# Cusp-preserving constraints on backflow functions

## Statement

Hartree atomic units are used. For the all-electron Li atom, with $Z=3$ and the nucleus at the origin, let

$$\Psi=e^{J}D_\uparrow(\mathbf x_1,\mathbf x_2)D_\downarrow(\mathbf x_3),\qquad
\mathbf x_i=\mathbf r_i+g(r_i)\sum_{j\ne i}\eta_{ij}(r_{ij})\mathbf r_{ij}+\mu(r_i)\mathbf r_i ,$$

with $\mathbf r_{ij}=\mathbf r_i-\mathbf r_j$. The function $\eta_{ij}$ is $\eta$ for parallel and $\zeta$ for antiparallel spins.

Premises: the s orbitals obey $\varphi(\mathbf x)=\varphi(0)(1-Z|\mathbf x|+O(x^2))$ and are smooth elsewhere. $J$ contains $r_{ij}/4$ for parallel and $r_{ij}/2$ for antiparallel pairs and is otherwise smooth. The backflow functions have Taylor expansions at zero separation, and $\mu(0)>-1$.

The Kato cusps at two-particle coalescences survive if

- $\eta'(0)=0$; $\zeta'(0)$ is free;
- $\mu(0)=0$;
- $g(0)=g'(0)=0$.

## Data and inferred parameters

A calculation uses $g=1$ and, for $r<L$,

$$\eta(r)=\left[\eta_0+\left(\eta_1+\frac{3\eta_0}{L}\right)r\right]\left(1-\frac rL\right)^3,\qquad \mu(r)=\mu_0\left(1-\frac rL\right)^3 .$$

All backflow functions vanish for $r\ge L$, with an assumed $L=3.0$. Thus $\eta_0=\eta(0)$, $\eta_1=\eta'(0)$ and $\mu_0=\mu(0)$.

The following readings are made for the exercise and rounded. Their standard errors are independent and include rounding.

| Reading | Value | Error |
|---|---:|---:|
| Nuclear cusp $K$: minus the logarithmic slope at $r_1=0$ of $\Psi$ averaged over directions of $\mathbf r_1$, other electrons farther than $L$ from the nucleus | 3.18 | 0.015 |
| Parallel-pair coefficient $q$ in $\Psi=(\mathbf A\cdot\mathbf r_{12})(1+q r_{12})+O(r_{12}^3)$, pair farther than $L$ from the nucleus and electron 3 | 0.198 | 0.004 |
| Distance $s$ of the orbital cusp of electron 1 from the nucleus, towards electron 2 at distance $R=1.0$; electron 3 farther than $L$ from electron 1 | 0.0365 | 0.0005 |

With $\varepsilon=q-\tfrac14$, $d=R-s$, $f=(1-d/L)^3$ and $Q=1+3d/L+\varepsilon d$, the parameters are

$$\mu_0=\frac KZ-1,\qquad
\eta_0=\frac1Q\left[\frac{(1+\mu(s))s}{fd}-\frac{\varepsilon d}{2}\right],\qquad
\eta_1=\varepsilon\left(\tfrac12+\eta_0\right).$$

| Parameter | Inferred value | Standard error |
|---|---:|---:|
| $\mu_0$ | 0.060 | 0.005 |
| $\eta_0$ | 0.0800 | 0.0015 |
| $\eta_1$ | -0.0302 | 0.0024 |

Both $\mu_0$ and $\eta_1$ differ from zero by more than three standard errors, so this trial function violates the first two constraints. The nonzero $s$ shows the effect of leaving $g=1$.

The distance $r$, taken between parallel-spin electrons for $\eta$ and from the nucleus for $\mu$, runs from 0 to $L=3.0$ in the plot, with $\eta_0$, $\eta_1$ and $\mu_0$ fixed at their inferred values. The inferred $\eta$ leaves $r=0$ with a downward slope, whereas the comparison curve with the same $\eta_0$ but $\eta_1=0$ starts flat, as the parallel-pair cusp requires. The curve of $\mu$ starts at 0.060 instead of the zero required by the nuclear cusp.

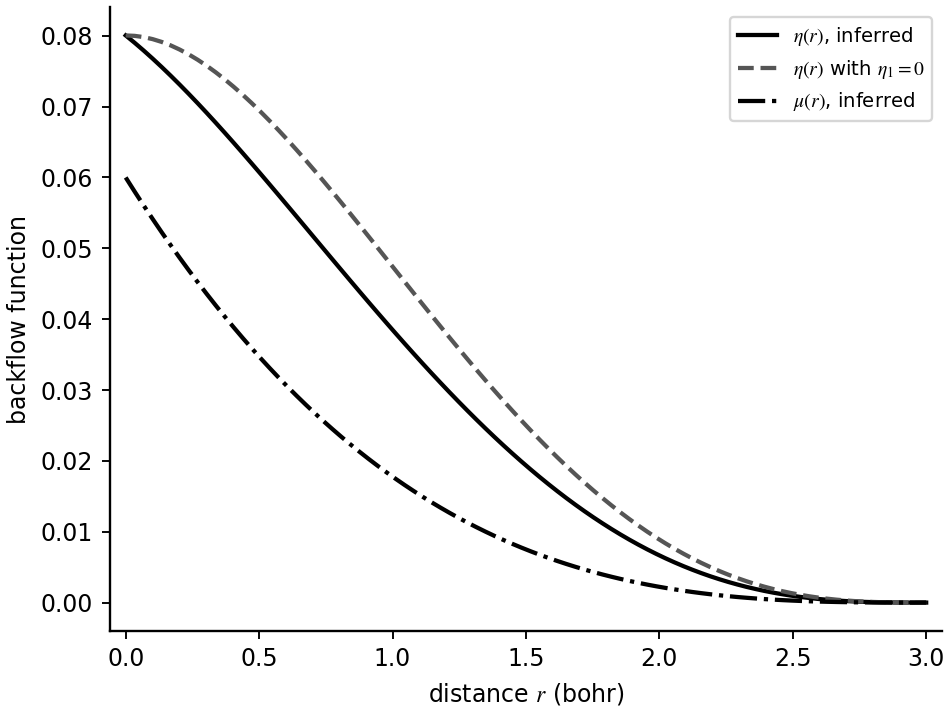

## Proof of the constraints

**Nucleus.** If $g(0)=g'(0)=0$, or if the other electrons are out of range, then $\mathbf x_1=(1+\mu_0)\mathbf r_1+O(r_1^2)$. Every orbital of electron 1 acquires the factor $1-Z(1+\mu_0)r_1$ to first order. The remaining factors are smooth in $\mathbf r_1$, and their linear terms vanish in the directional average. Hence

$$K=Z(1+\mu_0),$$

which equals $Z$ when $\mu_0=0$.

With $g=1$ and a nonzero sum, $\mathbf x_1(0)=-\sum_j\eta_{1j}(r_j)\mathbf r_j\ne0$. The orbitals are then differentiable at $\mathbf r_1=0$, and the averaged slope there is zero. The orbital cusp lies where $\mathbf x_1=0$. In the geometry of the third reading, this gives

$$F\equiv[1+\mu(s)]s-d\,\eta(d)=0 .$$

**Parallel pair.** Put $\mathbf r=\mathbf r_{12}$ and hold the midpoint fixed, away from the nucleus. Antisymmetry gives $D_\uparrow=\mathbf G\cdot(\mathbf x_1-\mathbf x_2)+O(r^3)$; take $\mathbf G\ne0$. The displacements give

$$\mathbf x_1-\mathbf x_2=B\mathbf r+2g\,\eta'(0)\,r\,\mathbf r+O(r^3),$$

where $g$ is taken at the midpoint and the constant matrix $B$ collects all linear terms. The factor $e^{r/4}$ supplies the Kato term. The extra term $2g\,\eta'(0)\,r\,\mathbf G\cdot\mathbf r$ vanishes if $\eta'(0)=0$.

For the second reading, $g=1$ and the other displacements vanish, so $B=(1+2\eta_0)\mathbf 1$ and

$$q=\frac14+\frac{2\eta_1}{1+2\eta_0}.$$

**Antiparallel pair.** Where $\Psi$ is nonzero at contact, $\zeta(0)$ changes $\Psi$ by a term linear in $\mathbf r$, which averages to zero over directions. The term in $\zeta'(0)$ is of order $r^2$. The averaged logarithmic slope therefore stays at $1/2$.

## Proof of the inversion and its errors

The formulas for $K$ and $q$ give $\mu_0$ and $\eta_1=\varepsilon(\tfrac12+\eta_0)$. Inserting the latter in

$$\eta(d)=f\left[\left(1+\frac{3d}{L}\right)\eta_0+d\eta_1\right]$$

turns $F=0$ into $fd(Q\eta_0+\varepsilon d/2)=[1+\mu(s)]s$, which yields the stated $\eta_0$.

Differentiating $F=0$, with $L$ and $R$ fixed, gives

$$\frac{\partial\eta_0}{\partial K}=\frac{s(1-s/L)^3}{ZfdQ},\qquad
\frac{\partial\eta_0}{\partial q}=-\frac{d(\tfrac12+\eta_0)}{Q},$$

$$\frac{\partial\eta_0}{\partial s}=\frac{1+\mu(s)+s\mu'(s)+\eta(d)+d\eta'(d)}{fdQ}.$$

For $p=K,q,s$, the product rule gives

$$\frac{\partial\eta_1}{\partial p}=\varepsilon\frac{\partial\eta_0}{\partial p}+\left(\tfrac12+\eta_0\right)\delta_{pq}.$$

To first order in independent errors, $\sigma_{\mu_0}=\sigma_K/Z$ and

$$\sigma_{\eta_k}^2=\sum_{p=K,q,s}\left(\frac{\partial\eta_k}{\partial p}\right)^2\sigma_p^2,\qquad k=0,1.$$

These expressions give the errors in the parameter table.